## Appendix: Cuprous ion and the Cu–Cu₂O–Cu²⁺ triple point

### A.1 The result and its conventions

Potentials are reduction potentials against the standard hydrogen electrode. Solutes are ideal, with activities equal to concentrations divided by 1 mol/L; the solids and water have unit activity; and $\mathrm{pH}=-\log_{10}a(\mathrm{H^+})$. Write $a$ for the activity of Cu²⁺ and $b=RT\ln 10/F$. The first two boundary lines belong to

$$\mathrm{Cu^{2+}+2e^-\rightleftharpoons Cu},\qquad E_1=E_1^\circ+\tfrac{b}{2}\log_{10}a,$$

$$\mathrm{Cu_2O+2H^++2e^-\rightleftharpoons 2Cu+H_2O},\qquad E_2=E_2^\circ-b\,\mathrm{pH}.$$

Twice the first reaction minus the second is

$$\mathrm{2Cu^{2+}+H_2O+2e^-\rightleftharpoons Cu_2O+2H^+}.$$

Adding Gibbs energies in the same way gives its potential,

$$E_{\mathrm{ox}}=2E_1-E_2=2E_1^\circ-E_2^\circ+b\,\mathrm{pH}+b\log_{10}a .$$

Where $E_1=E_2$, the third line has the same potential, so all three lines meet at

$$\mathrm{pH}^*=\frac{F(E_2^\circ-E_1^\circ)}{RT\ln 10}-\frac12\log_{10}a .$$

Cu₂O is stable against reduction to Cu for $E>E_2$ and against oxidation to Cu²⁺ for $E<E_{\mathrm{ox}}$. Since $E_{\mathrm{ox}}-E_2=2b(\mathrm{pH}-\mathrm{pH}^*)$, this window is open for $\mathrm{pH}>\mathrm{pH}^*$ and closed below it.

### A.2 Where the assumption enters

Consider rinse water that arrives on a plated copper film with 1 µmol/L of cupric ion and no cuprous ion. Let $c$ be this initial concentration divided by 1 mol/L. Setting $a=c$ in the formula assumes that contact with the metal leaves the cupric concentration unchanged.

The metal can, however, reduce cupric ion while being oxidised itself:

$$\mathrm{Cu+Cu^{2+}\rightleftharpoons 2Cu^+}.$$

The formula for $\mathrm{pH}^*$ remains valid if $a$ is the cupric activity after this reaction has reached equilibrium. The assumption therefore concerns the value inserted for $a$.

To drop it, take a fixed volume of water, metal in excess, and no other oxidant or reductant. Dissolved copper consists of Cu²⁺ and Cu⁺, without complexes or hydrolysis products. The pH is set independently, and the oxide is considered at its onset, when its amount is still zero.

### A.3 Derivation of the correction

Let $x$ and $y$ be the equilibrium activities of Cu²⁺ and Cu⁺. The cuprous couple, $\mathrm{Cu^++e^-\rightleftharpoons Cu}$, has potential $E_3^\circ+(RT/F)\ln y$. At equilibrium this equals $E_1^\circ+(RT/2F)\ln x$, which gives

$$y=q\sqrt{x},\qquad q=\exp\!\left[-\frac{F(E_3^\circ-E_1^\circ)}{RT}\right].$$

Each cupric ion consumed produces two cuprous ions, one of them from the metal. Hence

$$x+\frac{y}{2}=c .$$

With $u=\sqrt{x/c}$ and $s=q/(4\sqrt c)$, the two conditions combine to

$$u^2+2su-1=0 .$$

The product of the roots is $-1$, so there is one positive root:

$$u=\sqrt{1+s^2}-s=e^{-\operatorname{arsinh}s}.$$

Inserting $a=x=cu^2$ in the triple-point formula adds $-\log_{10}u$ to the value calculated with $a=c$. The shift is

$$\Delta\mathrm{pH}=\frac{\operatorname{arsinh}s}{\ln 10}
=\frac{1}{\ln 10}\left(s-\frac{s^3}{6}+\cdots\right).$$

The first correction is therefore

$$\Delta\mathrm{pH}^{(1)}=\frac{s}{\ln 10}=\frac{q}{4\sqrt c\,\ln 10}.$$

It is positive: the metal consumes cupric ion, and a lower cupric activity moves the onset of Cu₂O to higher pH. It varies as $c^{-1/2}$, so diluting the rinse water increases it.

The error of stopping at this term can be bounded. The function $(1+z)^{-1/2}$ is convex and lies on or above its tangent $1-z/2$ at $z=0$. With $z=t^2$,

$$0\le s-\operatorname{arsinh}s=\int_0^s\left(1-\frac{1}{\sqrt{1+t^2}}\right)dt\le\int_0^s\frac{t^2}{2}\,dt=\frac{s^3}{6}.$$

The first correction thus overestimates the shift by at most $s^3/(6\ln 10)$.

### A.4 Size in the rinse water

The numerical model uses $T=$ 298.15 K and three assumed standard potentials: $E_1^\circ=$ 0.34 V for Cu²⁺/Cu, $E_2^\circ=$ 0.47 V for Cu₂O/Cu and $E_3^\circ=$ 0.52 V for Cu⁺/Cu. The numbers below are results of this model.

With $a=c$, the triple point lies at pH 5.197 and 0.1625 V. The assumed potentials give $q=$ 9.07 × 10⁻⁴ and $s=$ 0.227. The first correction is then 0.0984 pH units, while the full expression gives 0.0976. Their difference is 8.2 × 10⁻⁴, within the bound of 8.4 × 10⁻⁴.

The corrected triple point lies at pH 5.295. Its potential is lower by $(RT/F)\operatorname{arsinh}s=$ 5.77 mV, since the point moves along the Cu₂O/Cu line.

At equilibrium the water contains 0.638 µmol/L of Cu²⁺ and 0.724 µmol/L of Cu⁺. Cuprous ion is the more abundant dissolved species in this model, although the water arrived with none. The corrected point is the coexistence of Cu, Cu₂O and a solution containing both ions.

The initial cupric concentration $c$ is varied in the plot of the full shift and its first correction, with the temperature held at 298.15 K and the three standard potentials at their assumed values. The two curves nearly coincide at high concentration, and both rise on dilution. In the most dilute water the first correction lies clearly above the full shift.

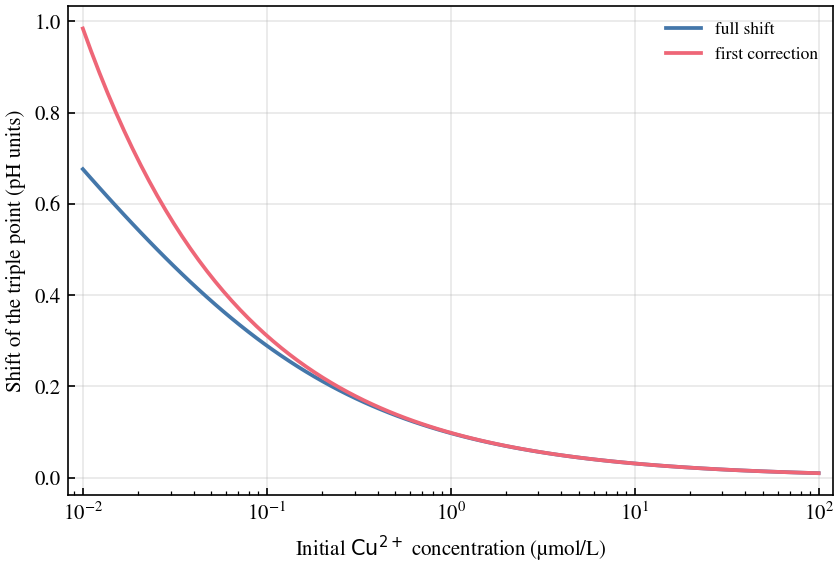

The same formulas at three initial cupric concentrations give:

| Initial Cu²⁺ (µmol/L) | First correction (pH units) | Full shift (pH units) |
|---:|---:|---:|
| 0.1 | 0.3112 | 0.2894 |
| 1 | 0.0984 | 0.0976 |
| 10 | 0.0311 | 0.0311 |

### A.5 What is held fixed

The size of the correction depends on the conserved quantity. If a reservoir holds the equilibrium cupric activity itself at $c$, then $x=c$ and the shift is zero.

If instead the total dissolved copper is held at $c$, the balance becomes $x+y=c$. The quadratic is then $u^2+4su-1=0$, and the shift is $\operatorname{arsinh}(2s)/\ln 10$. Its first term is twice the one derived above; in the model the full shift becomes 0.1907 pH units.

For a closed film of rinse water that starts with cupric ion alone, the balance is $x+y/2=c$, and the triple point is

$$\mathrm{pH}^*_{\mathrm{eq}}=\frac{F(E_2^\circ-E_1^\circ)}{RT\ln 10}-\frac12\log_{10}c+\frac{1}{\ln 10}\operatorname{arsinh}\!\left(\frac{q}{4\sqrt c}\right).$$